Why is there a factor 3 in the second-layer limit for monolayer WS₂ islands?

QUESTION

I am modelling atomic layer deposition of WS₂ on amorphous alumina whose surface carries plasma-induced defects. In my model each defect seeds one monolayer island. The island is a disc, and its edge advances by w per cycle. Meanwhile second-layer nuclei appear at random on its basal plane, at a rate J per unit area per cycle.

I want the median radius of the disc at the moment its first second-layer nucleus appears. My attempt was to multiply the final area πr² by the number of cycles r/w and by J, and to set the product equal to ln 2. That gives r = (w ln 2/(πJ))^(1/3). The formula I was given is

r₅₀ = (3w ln 2/(πJ))^(1/3).

Where does the 3 come from, and can the formula be derived in two different ways, so that I can see what it rests on?

ANSWER

The formula you were given is right for your model. Your attempt treats the whole disc as if it had been exposed since the first cycle, whereas the outer parts were covered later. Averaged over the disc, the exposure is one third of the island's age, as route B shows.

Conventions

• n is the number of cycles since this island started, treated as a continuous variable. A defect that seeds its island late has a later zero of n.
• The disc starts from zero radius, so r = wn, with w constant.
• J is constant in time and the same everywhere on the basal plane. Nucleation events are independent of one another.
• R is the disc radius when the first second-layer nucleus appears. It is a random quantity, and its median r₅₀ satisfies P(R > r₅₀) = 1/2.
• The island has not yet touched a neighbour.

ROUTE A: follow the whole island through time

Let S(n) be the probability that the island is still free of second-layer nuclei after n cycles. Its area is then

A(n) = πw²n².

During a short interval dn, an island that is still free acquires a nucleus with probability J A(n) dn. To stay free up to n + dn it must be free at n and then escape nucleation during dn:

S(n + dn) = S(n) [1 − J A(n) dn].

Subtracting S(n) and dividing by dn gives

dS/dn = −πJw²n² S, with S(0) = 1.

Separate the variables and integrate from 0 to n:

ln S(n) = −πJw² ∫₀ⁿ m² dm = −πJw²n³/3.

The 3 comes from this integral: the area grows as the square of time, so its accumulated exposure grows as one third of the cube.

Now change from cycles to radius. Because r increases steadily with n, the event "R is larger than r" is the same as "no nucleus by cycle r/w". Putting n = r/w gives

P(R > r) = exp[−πJr³/(3w)].   (1)

At the median this probability is 1/2, so

πJr₅₀³/(3w) = ln 2,

r₅₀ = (3w ln 2/(πJ))^(1/3).   (2)

The units agree: w is a length per cycle and J is an inverse area per cycle, so w/J is a volume and its cube root is a length.

ROUTE B: let the sites race each other

This route writes no rate for the island as a whole and solves no differential equation. It gives each site its own clock and asks which site fires first.

Place one possible nucleation site in each primitive cell of the layer's triangular lattice, with lattice constant a. The cell area is √3a²/2, so the site density is

σ = 2/(√3a²).

Site i lies at distance sᵢ from the centre of the disc. It is covered by the first layer when the disc radius reaches sᵢ. From then on it waits Tᵢ cycles before nucleating the second layer. The waiting times are independent and exponentially distributed:

P(Tᵢ > t) = exp(−pt),

where p is the nucleation rate of one site per cycle. The rate per area is therefore J = σp.

When site i fires, the disc radius is

Rᵢ = sᵢ + wTᵢ.

The first second-layer nucleus belongs to the site with the smallest Rᵢ, so R = min Rᵢ. For this minimum to exceed r, every Rᵢ must exceed r. A site with sᵢ ≥ r meets this condition with probability 1, since it is not yet inside the disc. A site with sᵢ < r meets it if Tᵢ > (r − sᵢ)/w. Multiplying the independent probabilities gives

P(R > r) = exp[−(p/w) Σ (r − sᵢ)], summed over sites with sᵢ < r.   (3)

For a disc much larger than a lattice cell, replace the sum by an integral over rings of area 2πs ds:

Σ (r − sᵢ) → σ ∫₀ʳ 2πs (r − s) ds = 2πσ (r³/2 − r³/3) = πσr³/3.   (4)

Inserting (4) into (3) and using σp = J yields

P(R > r) = exp[−πJr³/(3w)].

Setting this equal to 1/2 gives (2) again.

The integral also answers your first question. Divide ∫₀ʳ 2πs (r − s)/w ds = πr³/(3w) by the area πr². The mean exposure is r/(3w), one third of the island's age r/w. Your attempt used r/w for every point, so its radius is too small by a factor 3^(1/3) = 1.44.

How much does replacing the sum cost? Assign to each site the hexagonal cell around it. No point of that cell is farther than a/√3 from the site, so r − s, set to zero outside the disc, varies by at most a/√3 between them. The cells that matter all lie within radius r + 2a/√3, so there are at most σπ(r + 2a/√3)² of them. Multiplying this number by a/√3 and dividing by πσr³/3 bounds the relative error of (4):

error ≤ √3 (a/r) [1 + 2a/(√3r)]².   (5)

The bound goes to zero as a/r → 0. As a direct check, I summed over the lattice for r = 15a with the disc centred on a site. The sum differs from the integral by 0.0021 %, which is inside the bound.

NUMBERS FOR A MODEL ISLAND

Take an assumed edge advance w = 0.1 nm per cycle and an assumed second-layer rate J = 10⁸ cm⁻² per cycle. Then (2) gives

r₅₀ = 40.5 nm, reached after 404.5 cycles.

For the lattice constant I use that of bulk 2H WS₂, a = 3.153 Å at 300 K (compiled value, arXiv:1605.07067). This makes σ = 11.6 nm⁻² and p = 8.61 × 10⁻⁸ per site per cycle. At r₅₀ the bound (5) is 1.4 %. The lattice constant enters p and the bound, but it cancels from (2).

The median is not a safe size for every island. Setting P(R > r) = 9/10 in (1) gives the radius by which one island in ten has a second-layer nucleus:

r₁₀ = r₅₀ [ln(10/9)/ln 2]^(1/3) = 21.6 nm.

The ratio r₁₀/r₅₀ = 0.534 does not depend on w or J. To double either radius at fixed w, J must fall by a factor of 8.

How much does the factor 3 change the chance that a disc of radius r is still free of second-layer nuclei? The plot shows P(R > r) from (1) for w = 0.1 nm per cycle and J = 10⁸ cm⁻² per cycle, together with the curve that results if every point is given the full age r/w, as in your attempt. The full-age curve falls to 1/2 already at 28.0 nm, whereas (1) reaches 1/2 at r₅₀ = 40.5 nm.

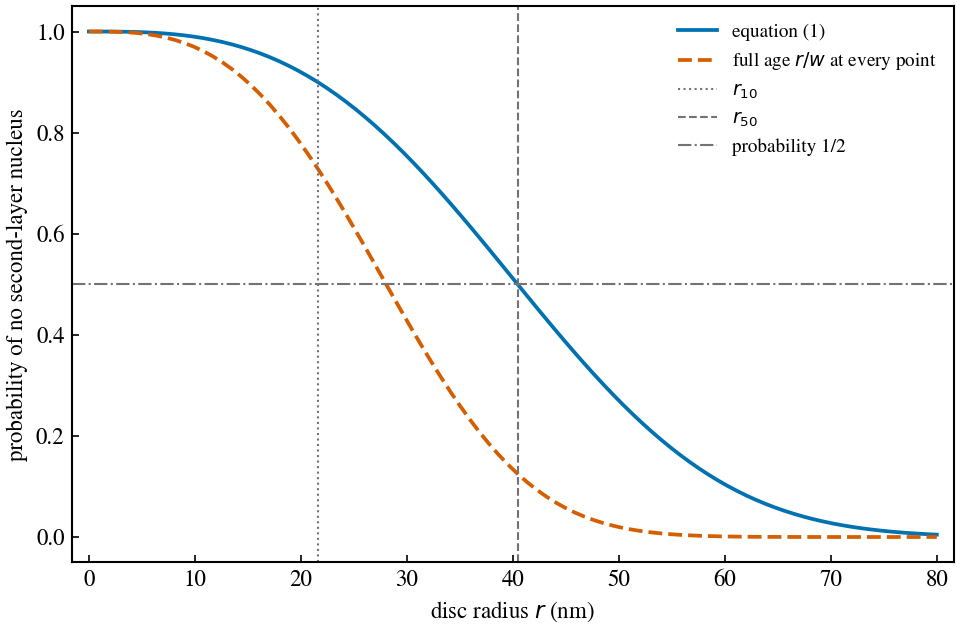

You can also compare this limit with the defect spacing. Suppose the nearest neighbouring defect is at distance L and seeded its island on the same cycle. The two discs touch at r = L/2, and from (1) the probability that a given one of them is still a pure monolayer is

P(R > L/2) = exp[−πJL³/(24w)].

For an assumed L = 40 nm this is 0.920. It falls to 1/2 when L = 2r₅₀ = 80.9 nm.

WHAT EACH ROUTE ASSUMES

Both routes use the conventions listed at the start: a circular island growing from zero radius at constant w, a uniform and constant J, independent nucleation events and no contact with neighbours. They differ in where the randomness is placed.

Route A assumes that the chance of nucleation in the next short interval depends on the present area alone, given that the island is still free. It needs no lattice and no individual sites. It also adapts directly to a finite starting radius r₀. If the island is free of second-layer nuclei at r₀, integrating from r₀ instead of zero gives

r₅₀³ = r₀³ + 3w ln 2/(πJ).

Route B assumes identical, independent sites, each with an exponential waiting time that starts when the site is covered. It further needs a/r → 0 to turn the sum into an integral. The clocks are defined for all sites even after one has fired. What happens on the island after the first event does not affect the minimum, so this adds no condition on later growth.

Both routes spread growth and nucleation evenly over each cycle. To see what this smoothing does, suppose instead that each cycle has one edge step and one short nucleation pulse. If the pulse follows the step, the expected number of nuclei after N cycles is

πJw² Σ k² (k = 1 to N) = πJw² N(N + 1)(2N + 1)/6.

This is (1 + 1/N)(1 + 1/(2N)) times the continuous value πJw²N³/3. If the pulse precedes the step, the sum runs from 0 to N − 1 and the factor becomes (1 − 1/N)(1 − 1/(2N)). For the model island at N = 404, the last whole cycle before the median, the two factors are 1.0037 and 0.99629. Both tend to 1 as N grows, which recovers the exponent in (1) and with it the factor 3.